Dear colleague,

Take $N$ identical spins of quantum number $I\ge 1/2$ and number density $n$, fixed at their sites. I assume that they do not interact, that each feels the applied field $B_0>0$ along $z$, and that they are in canonical equilibrium at temperature $T$. Units are SI and spin operators are dimensionless, so one spin has the moment $\gamma\hbar\mathbf I$ and the Hamiltonian $H=-\gamma\hbar B_0I_z$.

To cover both signs of $\gamma$, I write $\mu_s=|\gamma|\hbar$ and let $m=-I,\dots,I$ be the eigenvalue of $I_z$ multiplied by the sign of $\gamma$. The state $m$ then has the moment $\mu_sm$ along the field and the energy $-\mu_sB_0m$. Two abbreviations will serve throughout:

$$x=\frac{\mu_sB_0}{k_BT},\qquad q=2I+1 .$$

By the *thermal moment* I mean the ensemble average of the total moment $\mathcal M_z$ of your sample. By the *fluctuating moment*, or statistical polarisation, I mean its standard deviation $\sigma_z$ over repeated ideal measurements, each made on a sample in equilibrium and without detector noise.

## Problem 1. The equilibrium magnetisation

Find the magnetisation $M_0$ at arbitrary $x$.

**Solution.** The state $m$ has the probability $e^{xm}/Z$. The partition function is a geometric series of $q$ terms:

$$Z=\sum_{m=-I}^{I}e^{xm}=e^{-Ix}\,\frac{e^{qx}-1}{e^x-1}=\frac{\sinh(qx/2)}{\sinh(x/2)} .$$

Differentiation with respect to $x$ brings down a factor $m$, so the mean $f=\langle m\rangle$ is

$$f(x)=\frac{d\ln Z}{dx}=\frac q2\coth\frac{qx}{2}-\frac12\coth\frac x2 . \tag{1}$$

Define the Brillouin function by

$$B_I(y)=\frac{2I+1}{2I}\coth\frac{(2I+1)y}{2I}-\frac1{2I}\coth\frac{y}{2I} .$$

Then $f=I\,B_I(Ix)$, and the moment per volume, $n\mu_sf$, is

$$M_0=n\gamma\hbar I\,B_I\!\left(\frac{\gamma\hbar IB_0}{k_BT}\right). \tag{2}$$

I have dropped the modulus signs because $B_I$ is odd: reversing $\gamma$ reverses both the prefactor and the function. The magnetisation points along the field for either sign of $\gamma$.

## Problem 2. Curie's law and its first correction

Expand $M_0$ for small $x$ and find the condition for a response linear in $B_0$.

**Solution.** Insert $\coth u=1/u+u/3-u^3/45+\dots$ into (1). The two poles $1/x$ cancel. The linear terms combine to a multiple of $q^2-1=4I(I+1)$, and the cubic terms to a multiple of $q^4-1=(q^2-1)(q^2+1)$. Hence

$$f=v_0x\left[1-bx^2+O(x^4)\right],\qquad v_0=\frac{I(I+1)}3,\qquad b=\frac{q^2+1}{60} . \tag{3}$$

The leading term gives the Curie magnetisation

$$M_{\rm C}=n\mu_sv_0x=\frac{n\gamma^2\hbar^2I(I+1)B_0}{3k_BT} . \tag{4}$$

The first relative correction is $-bx^2$. The larger of the two arguments that we expanded is $qx/2$, so I define the Curie regime by $qx\ll1$. In that regime the whole Zeeman ladder, of height $2I\mu_sB_0$, is small compared with $k_BT$.

## Problem 3. The fluctuating moment

Find $\sigma_z$ for $N$ spins and relate it to the response of the thermal moment to the field.

**Solution.** A second derivative of $\ln Z$ gives $Z''/Z-(Z'/Z)^2=\langle m^2\rangle-\langle m\rangle^2$. The variance of $m$ is therefore

$$v(x)=f'(x)=\frac{1}{4\sinh^2(x/2)}-\frac{q^2}{4\sinh^2(qx/2)} . \tag{5}$$

The total moment is $\mathcal M_z=\mu_s\sum_jm_j$. Without interactions the probability of a configuration factorises, so the covariance of two different spins vanishes. Means and variances then both add:

$$\langle\mathcal M_z\rangle=N\mu_sf,\qquad \sigma_z=\mu_s\sqrt{Nv} . \tag{6}$$

Since $\partial x/\partial B_0=\mu_s/k_BT$ at fixed temperature, the equality $v=f'$ becomes

$$\sigma_z^2=k_BT\left(\frac{\partial\langle\mathcal M_z\rangle}{\partial B_0}\right)_T . \tag{7}$$

You can thus obtain the equilibrium fluctuation from the slope of the magnetisation curve, at any $x$.

Differentiating (3) gives $v=v_0[1-3bx^2+O(x^4)]$. In the Curie regime the fluctuating moment tends to

$$\sigma_0=|\gamma|\hbar\sqrt{\frac{NI(I+1)}{3}} , \tag{8}$$

which contains neither field nor temperature. You can check (8) without the expansion. At $x=0$ the state is isotropic, so the three squared spin components share $I(I+1)$ equally and $\langle m^2\rangle=v_0$.

## Problem 4. The crossover

For which $N$ does the fluctuating moment exceed the thermal moment?

**Solution.** By (6) the thermal moment grows as $N$ and the fluctuating moment as $\sqrt N$. Their ratio is

$$\frac{\sigma_z}{\langle\mathcal M_z\rangle}=\sqrt{\frac{N_\times}{N}},\qquad N_\times=\frac{v}{f^2} . \tag{9}$$

The fluctuation is the larger of the two for $N<N_\times$. The crossover number depends on $I$ and $x$ but not on the density, which enters through the corresponding volume $N_\times/n$.

For small $x$, divide $v=v_0(1-3bx^2+\dots)$ by $f^2=v_0^2x^2(1-2bx^2+\dots)$:

$$N_\times=\frac1{v_0x^2}-\frac b{v_0}+O(x^2) . \tag{10}$$

Call the leading term $N_{\rm C}$. In the Curie regime, statistical polarisation exceeds thermal polarisation for

$$N<N_{\rm C}=\frac{3}{I(I+1)}\left(\frac{k_BT}{\gamma\hbar B_0}\right)^2 . \tag{11}$$

This condition can be read as a comparison of energies. In the linear regime (7) gives $\langle\mathcal M_z\rangle=\sigma_0^2B_0/k_BT$, so that $\langle\mathcal M_z\rangle/\sigma_0=\sigma_0B_0/k_BT$. The crossover lies where the Zeeman energy $\sigma_0B_0$ of the fluctuating moment equals $k_BT$.

## Problem 5. Beyond the Curie regime

Show that (4) and (8) are upper bounds for all $x>0$, and that $N_\times$ passes through 1 at a single value of $x$.

**Solution.** Differentiate (5) and collect the result in terms of $w(u)=u^3\cosh u/\sinh^3u$:

$$v'(x)=\frac{2}{x^3}\left[w\!\left(\frac{qx}2\right)-w\!\left(\frac x2\right)\right].$$

With $s=2u$, the logarithmic derivative of $w$ is

$$\frac{w'}{w}=\frac3u+\tanh u-3\coth u=-\frac{2\,[\,s(\cosh s+2)-3\sinh s\,]}{s\sinh s} .$$

In the power series of the square bracket the terms in $s$ and $s^3$ cancel, leaving

$$s(\cosh s+2)-3\sinh s=\sum_{j=2}^{\infty}\frac{(2j-2)\,s^{2j+1}}{(2j+1)!}>0 .$$

So $w$ decreases strictly, and $q>1$ makes $v'$ negative. It follows that $v<v_0$ and, on integrating from $f(0)=0$, that $f<v_0x$. These are the bounds $\sigma_z<\sigma_0$ and $M_0<M_{\rm C}$.

The variance $v$ is positive, so $f$ rises while $v$ falls, and $N_\times=v/f^2$ decreases strictly with $x$. For its behaviour at large $x$, use $\coth(z/2)=1+2/(e^z-1)$ to rewrite (1) as

$$f=I-\frac1{e^x-1}+\frac{q}{e^{qx}-1} .$$

Because $q\ge2$, the last term decays faster than the second. Thus $f\to I$ and $v=f'\simeq e^{-x}$, which gives

$$N_\times\simeq\frac{e^{-x}}{I^2}\qquad(x\gg1). \tag{12}$$

By (10) and (12), $N_\times$ falls from infinity to zero, and it equals 1 at a single point $x_1$. For $x>x_1$ the thermal moment exceeds the fluctuating moment for every $N\ge1$.

## Problem 6. The transverse component

Suppose that you detect the moment along a direction perpendicular to the field. An ideal $\pi/2$ rotation puts the thermal moment $N\mu_sf$ along that direction. Compare this with the rms transverse moment $\sigma_\perp$ of the unrotated sample.

**Solution.** A rotation by $\pi$ about the detection axis reverses $I_z$ and preserves the detected component $I_\perp$, so we may take $\gamma>0$. Choose the phases of the ladder operators so that $I_\perp=(I_++I_-)/2$. The density matrix $e^{xI_z}/Z$ is diagonal, hence $\langle I_\pm\rangle=\langle I_\pm^2\rangle=0$, and the variance per spin is

$$v_\perp=\tfrac14\left(\langle I_+I_-\rangle+\langle I_-I_+\rangle\right).$$

The relation $e^{xI_z}I_+=e^xI_+e^{xI_z}$ and the cyclic property of the trace give $\langle I_+I_-\rangle=e^x\langle I_-I_+\rangle$. The commutator $[I_+,I_-]=2I_z$ gives the difference of the two averages as $2f$. Therefore $\langle I_-I_+\rangle=2f/(e^x-1)$, and

$$v_\perp=\frac f2\coth\frac x2,\qquad N_\perp=\frac{v_\perp}{f^2}=\frac{\coth(x/2)}{2f} . \tag{13}$$

Variances add as before, so $\sigma_\perp=\mu_s\sqrt{Nv_\perp}$ exceeds the thermal moment for $N<N_\perp$.

For small $x$, $v_\perp\to v_0$ and $N_\perp/N_{\rm C}\to1$, so (11) holds for both directions of detection. For large $x$, $v_\perp\to I/2$ and $N_\perp\to1/(2I)$. The longitudinal fluctuation vanishes in this limit because the ground state is an eigenstate of $I_z$. The transverse one survives because that state is not an eigenstate of $I_\perp$.

## Problem 7. A case in the Curie regime: nuclei in a gate oxide

Keep your conditions, $T=$ 2 K and $B_0=$ 3.4 T. Take a model gate oxide of assumed thickness 5 nm that contains nuclei with $I=1/2$, an assumed $|\gamma|/2\pi=$ 10 MHz/T and an assumed density of 10²¹ cm⁻³. How large is a square patch at the crossover?

**Solution.** For $I=1/2$ we have $Z=2\cosh(x/2)$, and therefore

$$f=\frac12\tanh\frac x2,\qquad v=\frac1{4\cosh^2(x/2)},\qquad N_\times=\frac1{\sinh^2(x/2)} .$$

The model has $x=$ 8.16 × 10⁻⁴, which lies in the Curie regime. The relative correction to Curie's law has the magnitude $bx^2=x^2/12=$ 5.55 × 10⁻⁸, and the magnetisation is 0.00135 A/m.

The crossover number is $N_\times=$ 6.01 × 10⁶, which lies below $N_{\rm C}$ by $b/v_0=1/3$, as (10) requires. This many nuclei fill a square patch of side 1100 nm. Their thermal and fluctuating moments are both 8.12 × 10⁻²⁴ J/T, in agreement with the value $k_BT/B_0$ from Problem 4. In a smaller patch, of assumed side 50 nm, the model has 12500 nuclei, and by (9) the fluctuating moment is 21.9 times the thermal moment.

## Problem 8. Your sample: Gd³⁺ diluted in CaWO₄

Find the magnetisation and the crossover numbers for Gd³⁺, with $S=7/2$, at 2 K and 3.4 T.

**Solution.** I model the ions as independent spins with an assumed isotropic $g=$ 2 and an assumed density of 10¹⁸ cm⁻³, for the moment without a crystal-field term. All numbers that follow belong to this model. Put $I=S$ and $\gamma=-g\mu_B/\hbar$, with $\mu_B$ the Bohr magneton, so that $\mu_s=g\mu_B$, $q=8$ and $v_0=21/4$.

The Larmor frequency $g\mu_BB_0/h$ is 95.2 GHz. This gives $x=$ 2.28 and $qx=$ 18.3. The condition $qx\ll1$ is violated, so we must use (1), (5) and (9).

*Magnetisation.* Equation (1) gives $f=$ 3.39. The magnetisation is $M_0=$ 62.8 A/m, a fraction 0.968 of the saturation value $ng\mu_BS=$ 64.9 A/m. Curie's law (4) would give 222 A/m, which is 3.43 times the saturation value.

*Fluctuation.* Equation (5) gives $v=$ 0.126. The rms moment of one ion along the field is 0.711 $\mu_B$, whereas (8) would give 4.58 $\mu_B$.

*Crossover.* From (9), $N_\times=$ 0.0110, whereas (11) would give $N_{\rm C}=$ 0.0365. The two are related by

$$\frac{N_{\rm C}}{N_\times}=\frac{v_0}{v}\left(\frac{M_0}{M_{\rm C}}\right)^2 .$$

The Curie formulas overestimate the variance by a factor of 41.6 and the squared mean by a factor of 12.5. These errors partly cancel and leave $N_{\rm C}$ too large by a factor of 3.32. For transverse detection, (13) gives $v_\perp=$ 2.08 and $N_\perp=$ 0.181.

Both $N_\times$ and $N_\perp$ are below 1. For a single ion the fluctuating moment is already smaller than the thermal moment: the ratio is 0.105 along the field and 0.426 across it. A cube of assumed edge 100 nm, holding the fixed number $N=$ 1000 of ions, has a thermal moment of 6.28 × 10⁻²⁰ J/T and a fluctuating moment $\sigma_z=$ 2.08 × 10⁻²² J/T.

## Problem 9. Recovering statistical polarisation

How far must you warm the model of Problem 8, or lower its field, before the longitudinal fluctuation of a single ion exceeds its thermal moment?

**Solution.** Solve $v(x_1)=f(x_1)^2$ for $S=7/2$. By Problem 5 the root is unique, and its value is $x_1=$ 0.404. Since $x$ is proportional to $B_0/T$, the condition $x<x_1$ requires a temperature above 11.3 K at 3.4 T, or a field below 0.601 T at 2 K.

At the fixed field of 3.4 T, equations (1), (4), (9), (11) and (13) give:

| $T$ (K) | $x$ | $M_0/M_{\rm C}$ | $N_\times$ | $N_{\rm C}$ | $N_\perp$ |
|---|---|---|---|---|---|
| 2 | 2.28 | 0.2824 | 0.01101 | 0.03652 | 0.1811 |
| 20 | 0.228 | 0.9476 | 3.459 | 3.652 | 3.870 |
| 300 | 0.0152 | 0.9997 | 821.5 | 821.7 | 821.9 |

From row to row $M_0/M_{\rm C}$ moves towards 1, and so does the ratio of each crossover number to $N_{\rm C}$. In the last row $N_{\rm C}-N_\times=$ 0.206, to be compared with the limit $b/v_0=$ 0.206 from (10).

The crossover numbers $N_\times$ and $N_\perp$ are plotted with their Curie approximation $N_{\rm C}$ against temperature, for $S=7/2$, $g=$ 2 and $B_0=$ 3.4 T; below each exact curve the corresponding fluctuating moment exceeds the thermal moment. At high temperature all three merge and grow as $T^2$. On cooling they separate: $N_\times$ passes through 1 at 11.3 K and eventually falls exponentially, as in (12), while $N_\perp$ levels off towards $1/(2S)=1/7$.

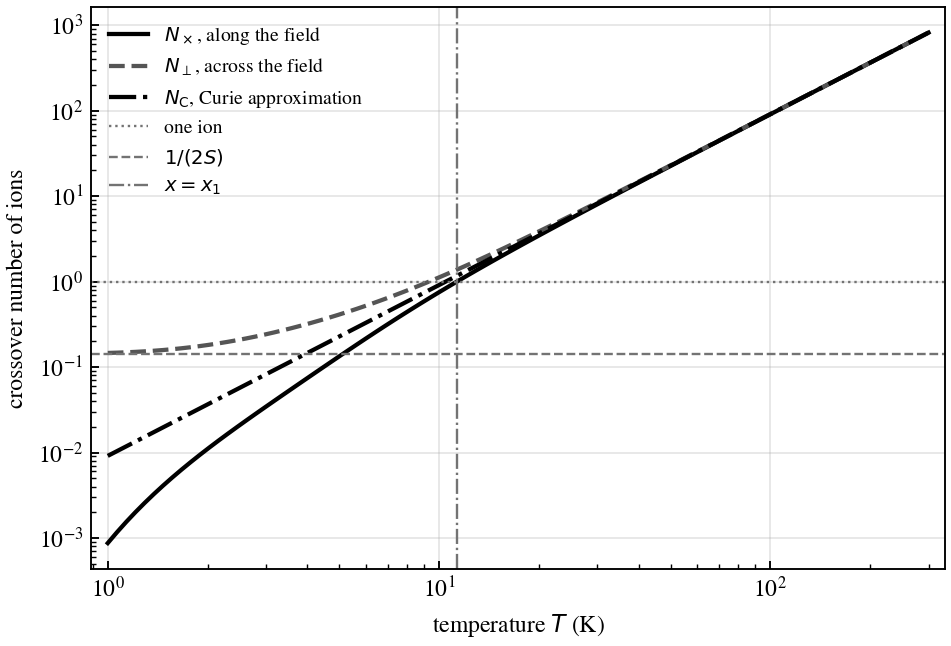

## Problem 10. Adding a crystal-field term

Return to 2 K and 3.4 T. Represent the host by an assumed axial term whose axis lies along the field,

$$H=g\mu_BB_0S_z+DS_z^2 ,$$

with an assumed $|D|/h=$ 1 GHz of either sign. Do the crossover numbers stay below 1?

**Solution.** The Hamiltonian is still diagonal in $m$, which here is minus the eigenvalue of $S_z$. With $d=D/k_BT$, so that $|d|=$ 0.0240, the probabilities become

$$p_m=\frac{e^{xm-dm^2}}{\sum_{m'}e^{xm'-dm'^2}} .$$

The derivation of (6) and (9) rests on the independence of the spins, which the new term preserves. These equations therefore hold with

$$f=\sum_m m\,p_m,\qquad v=\sum_m m^2p_m-f^2 .$$

The derivation of (13) used equal level spacings, so we need another route to $v_\perp$. By axial symmetry the two transverse components have equal mean squares, and the three squared components sum to $S(S+1)$. Hence

$$v_\perp=\tfrac12\left[S(S+1)-v-f^2\right],\qquad N_\perp=\frac{v_\perp}{f^2} .$$

Summing over the eight levels gives:

| Axial term | $f$ | $v$ | $N_\times$ | $N_\perp$ |
|---|---|---|---|---|
| $D<0$ | 3.40 | 0.109 | 0.00938 | 0.176 |
| $D=0$ | 3.39 | 0.126 | 0.0110 | 0.181 |
| $D>0$ | 3.37 | 0.147 | 0.0129 | 0.188 |

The gap between the two lowest levels, $m=7/2$ and $m=5/2$, is $g\mu_BB_0-6D$. A positive $D$ narrows it, and the table shows larger values of $v$ and $N_\times$; a negative $D$ does the reverse. In all three cases both crossover numbers are below 1. In this model of your Gd³⁺ in CaWO₄ at 2 K and 3.4 T, the thermal moment therefore exceeds the fluctuating moment, along the field and across it, for every number of ions down to one.